# Jog exhaustion at the edge of a misaligned slot

We modelled the KOH undercut of a slot in (100) silicon as fast jogs sweeping along slowly receding {111} facets, which meet the surface along [110]. The jog speed $v$ is constant, and the slot ends supply no new jogs. The initially inclined edge in Fig. 1 therefore levels from the right, as the jogs leave. A bend marks the last jog, with jogs still passing to its left; at 2000 min it reaches the left end, and the whole edge is level.

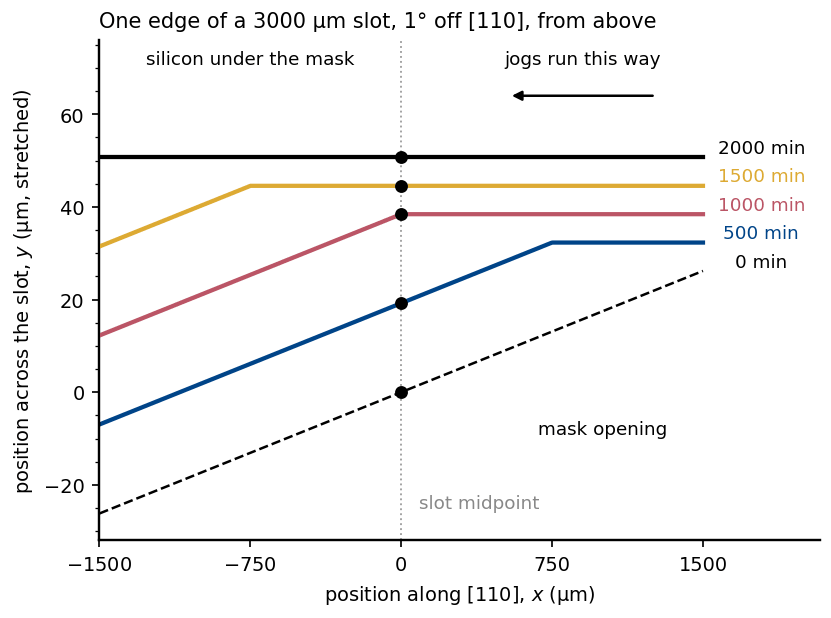

**Figure 1.** Calculated positions of one edge of a slot of length $L=3000$ µm, misaligned by $\delta=1^\circ$, at five etch times. The dashed line is the initial edge; dots mark the slot midpoint. The vertical scale is stretched. Assumed rates, roughly those of KOH near 80 °C: $v=1.5$ µm/min and in-plane facet recession $r_0=0.01225$ µm/min.

From the blue to the yellow profile, the bend moves left by one labelled division of the $x$ axis every 500 min, which is the jog speed. The spacing of the level parts gives the facet recession alone, about 6 µm per 500 min. The midpoint dots advance in much larger steps until the bend reaches them, and then in these same small steps. The midpoint displacement is

$$u(t)=r_0t+\min(vt,\,L/2)\tan|\delta| .$$

The crossover time, $t_c=L/2v$, does not depend on the misalignment. The final jog contribution, $(L/2)\tan|\delta|$, does not depend on the jog speed. A midpoint width measured before $t_c$ thus carries information on $v$; the jog contribution measured later reflects only slot length and angle.

For a 1200 µm slot at $0.5^\circ$ in the same bath, $t_c=400$ min. After 600 min the facets contribute 7.35 µm and the exhausted jogs $600\tan0.5^\circ=5.24$ µm, so each edge has moved 12.6 µm at the midpoint. A faster jog speed would leave this value unchanged.